\section*{Worked problem: defect interaction and the premelting conductivity of AgBr}

\subsection*{Problem}

The rise of ionic conductivity in hot, solid AgBr is modelled by silver Frenkel pairs: a vacancy of charge $-e$ and an interstitial of charge $+e$. Let $x$ be the number of pairs per silver site. The solid is taken to persist at all temperatures considered.

Compiled values, held constant with temperature:
\begin{itemize}
\item lattice constant $a=$ 5.772 \AA{} (Jana 2018);
\item static relative permittivity $\varepsilon_r=$ 12.5 (Rakita 2019).
\end{itemize}
Assumed model parameters:
\begin{itemize}
\item free energy of an isolated pair $g_0=h-\eta kT$, with $h=$ 1.1 eV and $\eta=$ 7; $\eta$ includes $\ln 2$ for the two tetrahedral interstitial sites per silver site;
\item sum of the two defect mobilities $\mu=$ 0.005 cm$^2$/(V\,s), independent of temperature.
\end{itemize}

(a) Find the interaction constant $J$. (b) Find the conductivity and its apparent activation energy at 580 K. (c) Where does the dilute solution lose stability? (d) With site exclusion, is the transition first-order or diffuse? Repeat for $J$ multiplied by an assumed factor 0.75.

\subsection*{Solution}

\textbf{(a) Cube-root law.} Place the defects on a rock-salt superlattice with nearest-neighbour distance $d$, screened by $\varepsilon_r$. The crystal has $4x/a^3$ pairs per volume and each pair occupies $2d^3$, so $d=(a/2)x^{-1/3}$. The energy per pair is
\begin{equation}
u=-\frac{Me^2}{4\pi\varepsilon_0\varepsilon_r d}\propto -x^{1/3},\qquad
M=12\pi\sum_{m,n=1,3,5,\dots}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{m^2+n^2}\right),
\end{equation}
with Madelung constant $M=$ 1.7476. Adding a pair also changes the spacing of the others, so the excess potential is
\begin{equation}
\frac{d(xu)}{dx}=\frac43u=-Jx^{1/3},\qquad
J=\frac{2Me^2}{3\pi\varepsilon_0\varepsilon_r a}.
\end{equation}
Hence $J=$ 0.930 eV.

\textbf{(b) Conductivity.} Counting arrangements on the silver and interstitial sites gives the free energy per silver site:
\begin{equation}
\begin{aligned}
f={}&g_0x-\tfrac34Jx^{4/3}+kT\bigl[2x\ln x+(1-x)\ln(1-x)\\
&+(2-x)\ln(1-x/2)\bigr].
\end{aligned}
\end{equation}
Equilibrium requires $df/dx=0$:
\begin{equation}
g_0-Jx^{1/3}=-kT\,L(x),\qquad L=\ln\frac{x^2}{(1-x)(1-x/2)}.
\end{equation}
For $x\ll1$, $L\approx\ln x^2$. The dilute root at 580 K is $x=$ 0.166 \%, against 0.0551 \% for $J=0$. The pair density is $n=4x/a^3=$ 0.0344 nm$^{-3}$, and
\begin{equation}
\sigma=ne\mu .
\end{equation}
This gives $\sigma=$ 2.76 S/m, larger than the interaction-free value by the factor 3.01.

Differentiating the dilute equation with respect to $1/kT$ gives
\begin{equation}
E_\sigma=-\frac{d\ln\sigma}{d(1/kT)}=\frac{h-Jx^{1/3}}{2-Jx^{1/3}/(3kT)}.
\end{equation}
Thus $E_\sigma=$ 0.782 eV, compared with $h/2=$ 0.550 eV without interaction.

\textbf{(c) Dilute stability limit.} In the dilute form,
\begin{equation}
\frac{d^2f}{dx^2}=\frac{2kT}{x}-\frac J3x^{-2/3}=0
\quad\Rightarrow\quad Jx^{1/3}=6kT .
\end{equation}
The denominator of $E_\sigma$ vanishes here. Inserting this condition into the dilute equilibrium equation, with $z=x^{1/3}$, gives
\begin{equation}
Jz\,(6+\eta-6\ln z)=6h .
\end{equation}
The root is $x=$ 5.32 \%, at $T=Jz/(6k)=$ 677 K.

\textbf{(d) Site exclusion.} The full equilibrium equation can be solved for temperature:
\begin{equation}
kT(x)=\frac{h-Jx^{1/3}}{D},\qquad D=\eta-L(x)>0 .
\end{equation}
With $A=x\,dL/dx=1/(1-x)+2/(2-x)$, its slope obeys
\begin{equation}
xD^2\frac{d(kT)}{dx}=hA-Jx^{1/3}\left(A+\frac D3\right).
\end{equation}
A falling segment of $T(x)$ has $d^2f/dx^2<0$ and is unstable. It exists if $J$ exceeds
\begin{equation}
J_c=h\min_x\frac{A\,x^{-1/3}}{A+D/3}.
\end{equation}
The minimum lies at $x=$ 0.312 and gives $J_c=$ 0.769 eV. Since $J>J_c$, the model has a first-order transition: $x$ must jump across the unstable segment. The minima of $f$ locate the jump:

\begin{center}
\begin{tabular}{lcccc}
$T$ (K) & $x$, low & $f$, low (meV) & $x$, high & $f$, high (meV)\\ \hline
580 & 0.0017 & −0.120 & 0.931 & 14.9\\
620 & 0.0049 & −0.330 & 0.949 & −11.1
\end{tabular}
\end{center}

The low-$x$ state has the lower $f$ at 580 K, which confirms the branch used in (b). The order is reversed at 620 K, so the equilibrium jump lies between these temperatures, below the stability limit found in (c).

Reducing the interaction to 0.75$J=$ 0.698 eV puts it below $J_c$. Then $T(x)$ rises throughout, and the conductivity increases continuously: the transition is diffuse. The dilute equation would still predict an instability, at $x=$ 0.198. Site exclusion removes it.

Can the defect fraction grow continuously on heating, or must it jump? The figure shows the equilibrium temperature $T(x)$ with site exclusion for $J$ and for 0.75$J$, and the dilute form for 0.75$J$, all with $h=$ 1.1 eV and $\eta=$ 7. With site exclusion, the curve for $J$ has a falling segment, which forces a jump, while the curve for 0.75$J$ rises throughout; its dilute counterpart passes through a maximum and then falls.

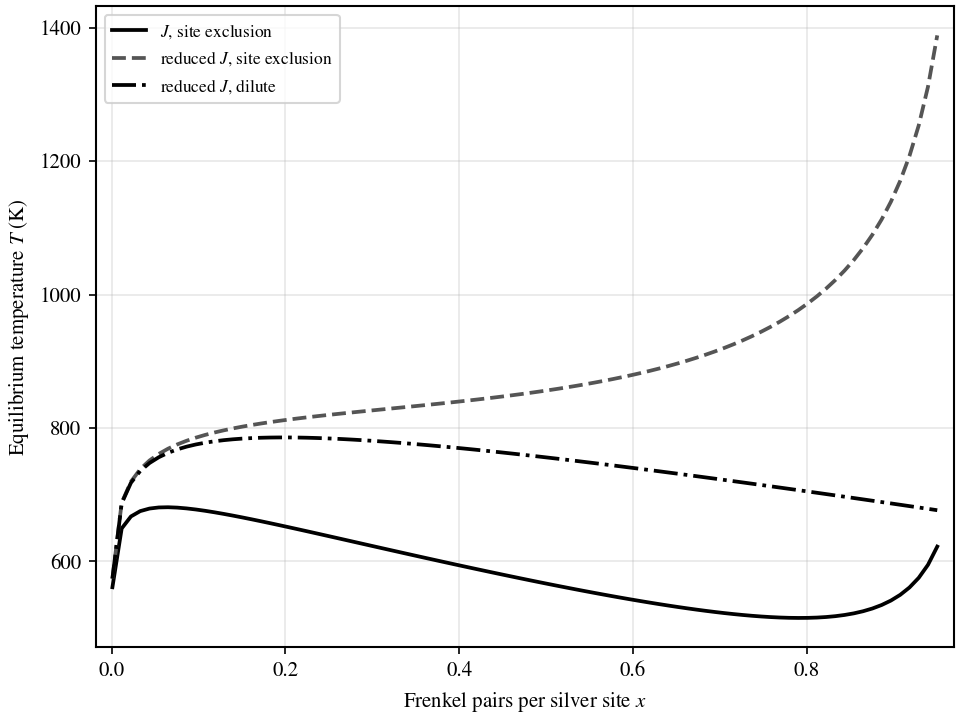

